\section*{Spin--orbit heavy-atom shielding of a light neighbour}

\subsection*{Statement}

Let a light nucleus C be joined to a heavy atom X by a bond along $z$, in a molecule with a closed-shell singlet ground state. Let $\sigma_{uv}$ be the part of the shielding tensor of C that is linear in each of three operators: the orbital Zeeman operator, the spin--orbit operator of X and the Fermi-contact operator of C. Let $K$ be the contact part of the reduced spin--spin coupling between C and X. Results A and B hold under premises P1--P5 below, and result C under P1--P3.

\textbf{A. Shielding.} In the four-orbital bond model the tensor is diagonal, $\sigma_{zz}=0$, and
\begin{equation}\label{eq:main}
\sigma_{xx}=A\mu_B\,\zeta\,f\rho_C\,\eta\,c_C^2c_X^2
\left(\frac{1}{\Delta^S_y\Delta^T_b}+\frac{1}{\Delta^T_y\Delta^T_b}+\frac{1}{\Delta^S_y\Delta^T_y}\right),
\qquad A=\tfrac23\mu_0g_e\mu_B .
\end{equation}
The component $\sigma_{yy}$ follows on replacing the label $y$ by $x$ on the right. Here $\zeta$ is the spin--orbit constant of X, $f\rho_C$ is the density of the bonding hybrid of C at its own nucleus, $\eta$ is the p fraction of the bonding hybrid of X, and $c_C^2$, $c_X^2$ are the weights of the two hybrids in the bond. The energies $\Delta^S_y$ and $\Delta^T_y$ belong to the singlet and triplet excitations from the lone pair $p_y$ into the antibonding orbital, and $\Delta^T_b$ belongs to the triplet excitation from the bonding into the antibonding orbital.

\textbf{B. Relation to the coupling.} With $(1-\eta)\rho_X$ the density of the hybrid of X at its own nucleus,
\begin{equation}\label{eq:K}
K=\frac{A^2\,f\rho_C\,(1-\eta)\rho_X\,c_C^2c_X^2}{\Delta^T_b},
\end{equation}
\begin{equation}\label{eq:ratio}
\sigma_{xx}=K\,\frac{\mu_B\,\zeta\,\eta}{A\,(1-\eta)\rho_X}\,
\frac{\Delta^S_y+\Delta^T_y+\Delta^T_b}{\Delta^S_y\Delta^T_y}.
\end{equation}

\textbf{C. Linear molecules.} In a linear molecule with a $^1\Sigma$ ground state this part of the shielding vanishes for a field along the axis, whatever the form of the electronic states. With $\sigma_\perp=\sigma_{xx}=\sigma_{yy}$,
\begin{equation}\label{eq:linear}
\sigma_{zz}=0,\qquad \sigma_{\rm iso}=\tfrac23\sigma_\perp .
\end{equation}

\subsection*{Premises and conventions}

\textbf{P1.} SI units are used, with $\mu_0$ the vacuum permeability, $\mu_B$ the Bohr magneton and $g_e>0$ the electron $g$ factor. Angular momenta are in units of $\hbar$, and the nuclei are fixed. For a field $\mathbf B$, a nuclear moment $\mathbf m$ on C and a moment $\mathbf m'$ on X, the shielding and the reduced coupling are derivatives of the electronic energy $E$ at zero field and zero moments:
\begin{equation}\label{eq:def}
\sigma_{uv}=\frac{\partial^2E}{\partial B_u\,\partial m_v},\qquad
K_{uv}=\frac{\partial^2E}{\partial m_u\,\partial m'_v}.
\end{equation}
The isotropic shielding $\sigma_{\rm iso}$ is one third of the trace. The chemical shift is defined as the isotropic shielding of a reference minus that of the nucleus, so a positive contribution to $\sigma_{\rm iso}$ lowers the shift.

\textbf{P2.} The unperturbed Hamiltonian $H_0$ is real and spin-free. Its ground state $|0\rangle$ is a nondegenerate singlet of energy $E_0$, and its other eigenstates $|n\rangle$ have energies $E_n>E_0$.

\textbf{P3.} The perturbations are sums over the electrons $k$:
\begin{equation}\label{eq:ops}
Z=\mu_B\sum_k\mathbf B\cdot\mathbf l_k,\qquad
V=\zeta\sum_k(P\,\mathbf l\,P)_k\cdot\mathbf s_k,\qquad
F=A\sum_k\delta(\mathbf r_k-\mathbf R_C)\,\mathbf m\cdot\mathbf s_k .
\end{equation}
The orbital angular momentum $\mathbf l$ is taken about the nucleus X, which is the gauge origin. The operator $P$ projects on the valence p shell of X, and $\zeta>0$. The contact operator $F'$ of X is $F$ with $\mathbf R_X$ and $\mathbf m'$ in place of $\mathbf R_C$ and $\mathbf m$. The shielding is taken at first order and the coupling at zeroth order in $\zeta$.

\textbf{P4.} The bond model has four real orthonormal orbitals: a hybrid $h$ on C, a hybrid $t$ on X and the lone pairs $p_x$, $p_y$ of X. The hybrids are
\begin{equation}\label{eq:hyb}
h=\sqrt f\,s_C+\sqrt{1-f}\,p_C,\qquad t=\sqrt{1-\eta}\,s_X+\sqrt\eta\,p_z ,
\end{equation}
with $0<f\le1$ and $0<\eta<1$. The hybrid $h$ is orthogonal to $s_X$ and to the whole p shell of X. The orbitals of each atom have zero amplitude at the other nucleus, and the s densities at their own nuclei are $\rho_C=s_C(\mathbf R_C)^2$ and $\rho_X=s_X(\mathbf R_X)^2$. The bonding and antibonding orbitals are
\begin{equation}\label{eq:mo}
b=c_Ch+c_Xt,\qquad a=c_Xh-c_Ct,\qquad c_C^2+c_X^2=1,
\end{equation}
with real, nonzero coefficients.

\textbf{P5.} In the model, $|0\rangle$ is the determinant with $b$, $p_x$ and $p_y$ doubly occupied and $a$ empty. The singlet $S_i$ and the triplet $T_i$ formed by moving one electron from $i$ to $a$ are eigenstates of $H_0$, with excitation energies $\Delta^S_i$ and $\Delta^T_i$. The label $i$ takes the values $b$, $x$, $y$, the last two standing for $p_x$ and $p_y$.

\subsection*{Proof}

\subsubsection*{1. The third-order energy}

Define the reduced resolvent
\begin{equation}\label{eq:G}
G=\sum_{n\ne0}\frac{|n\rangle\langle n|}{E_n-E_0}.
\end{equation}
For a perturbation $H_1$, nondegenerate Rayleigh--Schr\"odinger theory gives
\begin{equation}\label{eq:RS}
\begin{aligned}
E^{(2)}&=-\langle0|H_1GH_1|0\rangle,\\
E^{(3)}&=\langle0|H_1GH_1GH_1|0\rangle-\langle0|H_1|0\rangle\langle0|H_1G^2H_1|0\rangle .
\end{aligned}
\end{equation}
Put $H_1=Z+V+F$. The ground-state mean of $Z$ vanishes, because $Z$ is odd under time reversal and the nondegenerate state $|0\rangle$ is invariant up to a phase. The means of $V$ and $F$ vanish because both are linear in spin vectors and $|0\rangle$ is a singlet. The second term of $E^{(3)}$ is therefore zero.

The part of the first term that contains each operator once consists of six orderings. The operators are Hermitian, so reversing an ordering gives its complex conjugate, and three chains remain:
\begin{equation}\label{eq:chains}
E_{ZVF}=2\,\mathrm{Re}\,\bigl[\langle0|FGVGZ|0\rangle+\langle0|FGZGV|0\rangle+\langle0|VGFGZ|0\rangle\bigr].
\end{equation}
This energy is bilinear in $\mathbf B$ and $\mathbf m$, so by \eqref{eq:def} it equals $\sum_{uv}B_u\sigma_{uv}m_v$.

\subsubsection*{2. The field along the axis of a linear molecule}

For $\mathbf B$ along the axis, $Z=\mu_BBL_z$, with $L_z$ the total orbital angular momentum about that axis. A $\Sigma$ state satisfies $L_z|0\rangle=0$, which removes the first and third chains of \eqref{eq:chains}.

In the second chain $Z$ stands in the middle. It commutes with $H_0$ by axial symmetry, and hence with $G$. It also commutes with $F$, since C lies on the axis and $\delta(\mathbf r-\mathbf R_C)$ is unchanged by a rotation about the axis. Thus
\begin{equation}\label{eq:axial}
\langle0|FGZGV|0\rangle=\langle0|ZFG^2V|0\rangle=0 ,
\end{equation}
and $\sigma_{zv}=0$ for every $v$. Axial symmetry also makes $\sigma_{xx}$ and $\sigma_{yy}$ equal, so the trace is $2\sigma_\perp$. This proves \eqref{eq:linear} without use of P4 or P5.

\subsubsection*{3. Reduction to orbital matrix elements}

Take $\mathbf B$ along $u$ and $\mathbf m$ along $v$, and quantise the spin along $v$. The operators $Z$, $F$ and $G$ conserve the total spin projection $M$, and every chain begins and ends with $M=0$. The parts of $V$ that change $M$ therefore drop out, and $V$ may be replaced by
\begin{equation}\label{eq:Vv}
V_v=\zeta\sum_k(Pl_vP)_k\,s_{kv}.
\end{equation}
Each of the two intermediate states in a chain is linked to $|0\rangle$ by a one-electron operator, so both are single excitations with $M=0$.

Let $d^\dagger_{i\tau}$ create an electron in orbital $i$ with spin projection $\tau/2$, where $\tau=\pm1$. With $|i\tau\rangle=d^\dagger_{a\tau}d_{i\tau}|0\rangle$, the required states are
\begin{equation}\label{eq:csf}
|S_i\rangle=\frac{|i{+}\rangle+|i{-}\rangle}{\sqrt2},\qquad
|T_i\rangle=\frac{|i{+}\rangle-|i{-}\rangle}{\sqrt2}.
\end{equation}
Consider an operator $Q=\sum_{pq\tau}Q^\tau_{pq}\,d^\dagger_{p\tau}d_{q\tau}$ with zero ground-state mean. The anticommutation rules give
\begin{equation}\label{eq:slater}
\langle i\tau|Q|0\rangle=Q^\tau_{ai},\qquad
\langle i\tau|Q|j\tau'\rangle=\delta_{\tau\tau'}\bigl(\delta_{ij}Q^\tau_{aa}-Q^\tau_{ji}\bigr).
\end{equation}
The term $-Q^\tau_{ji}$ moves the hole from $j$ to $i$, and its sign comes from one interchange of fermion operators.

A spin-free operator $O$ has $Q^\tau_{pq}=o_{pq}$. An operator $W=\sum_kw_ks_{kv}$ has $Q^\tau_{pq}=\tau w_{pq}/2$. Inserting these in \eqref{eq:slater} and forming the combinations \eqref{eq:csf} gives
\begin{equation}\label{eq:rules}
\begin{aligned}
\langle S_i|O|0\rangle&=\sqrt2\,o_{ai}, &\qquad \langle T_i|O|T_j\rangle&=\delta_{ij}o_{aa}-o_{ji},\\
\langle T_i|W|0\rangle&=\frac{w_{ai}}{\sqrt2}, &\qquad \langle T_i|W|S_j\rangle&=\tfrac12\bigl(\delta_{ij}w_{aa}-w_{ji}\bigr),
\end{aligned}
\end{equation}
together with $\langle T_i|O|0\rangle=\langle S_i|W|0\rangle=0$. Acting on the ground state, $Z$ thus produces singlets, while $V_v$ and $F$ produce triplets.

\subsubsection*{4. The orbital matrix elements}

From $\mathbf l=-i\,\mathbf r\times\nabla$ one finds $l_xp_y=ip_z$, $l_yp_x=-ip_z$, $l_zp_x=ip_y$ and $\mathbf l\,s_X=0$. The operator $\mathbf l$ maps the orbitals of X into the p shell of X, to which $h$ is orthogonal, and $\langle h|\mathbf l|h\rangle=0$ because $h$ is real. Hence $\mathbf l$ and $P\mathbf lP$ have the same matrix in the four orbitals. By \eqref{eq:hyb} and \eqref{eq:mo}, its nonzero elements are the following and their Hermitian conjugates:
\begin{equation}\label{eq:l}
\begin{aligned}
(l_x)_{by}&=ic_X\sqrt\eta, &\quad (l_x)_{ay}&=-ic_C\sqrt\eta,\\
(l_y)_{bx}&=-ic_X\sqrt\eta, &\quad (l_y)_{ax}&=ic_C\sqrt\eta, &\quad (l_z)_{yx}&=i .
\end{aligned}
\end{equation}
A p orbital vanishes at its own nucleus, so $h(\mathbf R_C)^2=f\rho_C$, and the other three orbitals vanish at C by P4. The matrix $D$ of $\delta(\mathbf r-\mathbf R_C)$ therefore has
\begin{equation}\label{eq:D}
D_{bb}=c_C^2f\rho_C,\qquad D_{ab}=c_Cc_Xf\rho_C,\qquad D_{aa}=c_X^2f\rho_C ,
\end{equation}
and every element that involves a lone pair is zero.

\subsubsection*{5. The three chains}

Take $u=v=x$, with field $B$ and moment $m$. By \eqref{eq:rules}, \eqref{eq:l} and \eqref{eq:D}, each perturbation connects the ground state with one excited state:
\begin{equation}\label{eq:outer}
\begin{aligned}
\langle S_y|Z|0\rangle&=-i\sqrt2\,\mu_BB\,c_C\sqrt\eta,\\
\langle T_y|V_x|0\rangle&=-i\zeta c_C\sqrt\eta/\sqrt2,\\
\langle T_b|F|0\rangle&=Am\,f\rho_C\,c_Cc_X/\sqrt2 .
\end{aligned}
\end{equation}
The same equations give the elements between these three states:
\begin{equation}\label{eq:inner}
\begin{aligned}
\langle T_b|V_x|S_y\rangle&=-\tfrac12\zeta\,(l_x)_{yb}=\tfrac12\,i\zeta c_X\sqrt\eta,\\
\langle T_b|Z|T_y\rangle&=-\mu_BB\,(l_x)_{yb}=i\mu_BB\,c_X\sqrt\eta,\\
\langle T_y|F|S_y\rangle&=\tfrac12Am\,D_{aa}=\tfrac12Am\,f\rho_C\,c_X^2 .
\end{aligned}
\end{equation}
Write $N=A\mu_B\zeta f\rho_C\,\eta\,c_C^2c_X^2$. Each chain is the product of two elements from \eqref{eq:outer}, the left one conjugated, and one from \eqref{eq:inner}, divided by the two excitation energies. In each product the imaginary factors combine to $i(-i)=1$ and the numerical factors to $1/2$:
\begin{equation}\label{eq:three}
\begin{aligned}
\langle0|FGV_xGZ|0\rangle&=\frac{\langle0|F|T_b\rangle\langle T_b|V_x|S_y\rangle\langle S_y|Z|0\rangle}{\Delta^T_b\Delta^S_y}=\frac{NBm}{2\Delta^S_y\Delta^T_b},\\
\langle0|FGZGV_x|0\rangle&=\frac{\langle0|F|T_b\rangle\langle T_b|Z|T_y\rangle\langle T_y|V_x|0\rangle}{\Delta^T_b\Delta^T_y}=\frac{NBm}{2\Delta^T_y\Delta^T_b},\\
\langle0|V_xGFGZ|0\rangle&=\frac{\langle0|V_x|T_y\rangle\langle T_y|F|S_y\rangle\langle S_y|Z|0\rangle}{\Delta^T_y\Delta^S_y}=\frac{NBm}{2\Delta^S_y\Delta^T_y}.
\end{aligned}
\end{equation}
Substitution in \eqref{eq:chains} and differentiation with respect to $B$ and $m$ give \eqref{eq:main}. For $u=v=y$ the lone pair $p_x$ replaces $p_y$. Both angular-momentum elements in each chain then change sign by \eqref{eq:l}, so the product keeps its form.

By \eqref{eq:l}, $l_x$ links $a$ and $b$ to $p_y$, $l_y$ links them to $p_x$, and $l_z$ links them to neither. A chain is nonzero when $l_u$ and $l_v$ select the same lone pair, and is zero otherwise. The off-diagonal components and $\sigma_{zz}$ thus vanish in the model, even when its two lone pairs have different excitation energies. This completes the proof of A.

Every factor in \eqref{eq:main} is positive. The filled lone pairs of the model therefore shield the light nucleus and lower its chemical shift, in proportion to $\zeta$ and to $f\rho_C$.

\subsubsection*{6. The coupling}

Put $H_1=F+F'$ in the second-order energy \eqref{eq:RS}. The term bilinear in the two moments is $-2\,\mathrm{Re}\,\langle0|FGF'|0\rangle$. With the spin quantised along $\mathbf m$, the components of $\mathbf m'$ perpendicular to $\mathbf m$ change $M$ and do not contribute. The orbital factors do not depend on the direction of $\mathbf m$, so $K_{uv}=K\delta_{uv}$.

For parallel moments the intermediate state is $T_b$, by \eqref{eq:outer}. The hybrid $t$ enters $b$ with coefficient $c_X$ and $a$ with coefficient $-c_C$, so \eqref{eq:rules} gives
\begin{equation}\label{eq:FX}
\langle T_b|F'|0\rangle=-Am'\,(1-\eta)\rho_X\,c_Cc_X/\sqrt2 .
\end{equation}
The bilinear energy is then
\begin{equation}\label{eq:EK}
-\frac{2\,\langle0|F|T_b\rangle\langle T_b|F'|0\rangle}{\Delta^T_b}
=\frac{A^2f\rho_C\,(1-\eta)\rho_X\,c_C^2c_X^2}{\Delta^T_b}\,mm' ,
\end{equation}
which proves \eqref{eq:K}. Over a common denominator the bracket of \eqref{eq:main} is $(\Delta^S_y+\Delta^T_y+\Delta^T_b)/(\Delta^S_y\Delta^T_y\Delta^T_b)$, and division by \eqref{eq:K} gives \eqref{eq:ratio}.

The factors $f\rho_C$ and $c_C^2c_X^2$ cancel in this division. Among bonds that share the parameters of X and the excitation energies, the shielding is therefore proportional to $K$, whatever the hybridisation of C and the polarity of the bond.

\subsection*{Numerical illustration}

Two model C--I bonds stand for the ipso $^{13}$C of iodobenzene and the iodine-bearing $^{13}$C of iodoacetylene. All their parameters are assumed, and the results are those of the models. The aryl model has an sp$^2$ hybrid, $f=1/3$, and a ring in the $yz$ plane. The ethynyl model is linear and has an sp hybrid, $f=1/2$.

Both models take $\zeta=0.6$~eV, $\eta=0.9$, $c_C^2=0.5$, $\rho_C=3\,a_0^{-3}$ and $\rho_X=20\,a_0^{-3}$, with $a_0$ the Bohr radius, and $\Delta^T_b=7.0$~eV. Both lone pairs of the ethynyl model and the in-plane lone pair $p_y$ of the aryl model are given $\Delta^S=5.0$~eV and $\Delta^T=4.5$~eV. The out-of-plane lone pair of the aryl model is given $\Delta^S_x=4.5$~eV and $\Delta^T_x=4.0$~eV. Equations \eqref{eq:main} and \eqref{eq:K} yield the following values, with shieldings in ppm.

\begin{center}
\begin{tabular}{lccccc}
\hline
Model & $\sigma_{xx}$ & $\sigma_{yy}$ & $\sigma_{zz}$ & $\sigma_{\rm iso}$ & $K$ (T$^2$\,J$^{-1}$)\\
\hline
aryl, sp$^2$ & $85.9$ & $100.9$ & $0$ & $62.3$ & $4.91 \times 10^{21}$\\
ethynyl, sp & $128.9$ & $128.9$ & $0$ & $85.9$ & $7.37 \times 10^{21}$\\
\hline
\end{tabular}
\end{center}

In the ethynyl model the three terms of \eqref{eq:main} contribute, in the order written, $35.2$, $39.1$ and $54.7$~ppm to $\sigma_\perp$. Its zero $\sigma_{zz}$ is required by the symmetry result C, whereas the zero of the aryl model follows from the four-orbital basis of P4.

The split of $\sigma_\perp$ into the three chains of \eqref{eq:three} is plotted for the ethynyl model against $\Delta^T_b$, with $\Delta^S_y=5.0$~eV, $\Delta^T_y=4.5$~eV and the other parameters held fixed. The first two terms pass through the bond triplet $T_b$ and fall as $1/\Delta^T_b$, as $K$ does. The third involves only the lone-pair excitations and stays constant, so it is the largest of the three once $\Delta^T_b$ exceeds $\Delta^S_y$.

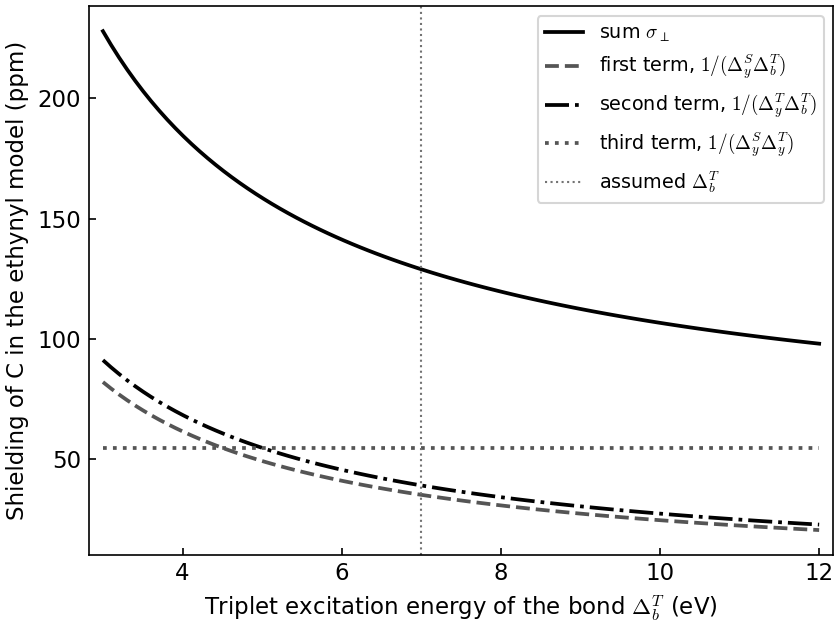

From the aryl to the ethynyl model, $K$ and $\sigma_{xx}$ both grow by the ratio $3/2$ of the s fractions, as \eqref{eq:ratio} requires for equal excitation energies. The isotropic shielding grows by the smaller factor $1.38$, because the lower excitation energies of the out-of-plane lone pair raise $\sigma_{yy}$ in the aryl model. The spin--orbit contact term thus lowers the chemical shift of the sp carbon by $23.7$~ppm more than that of the sp$^2$ carbon.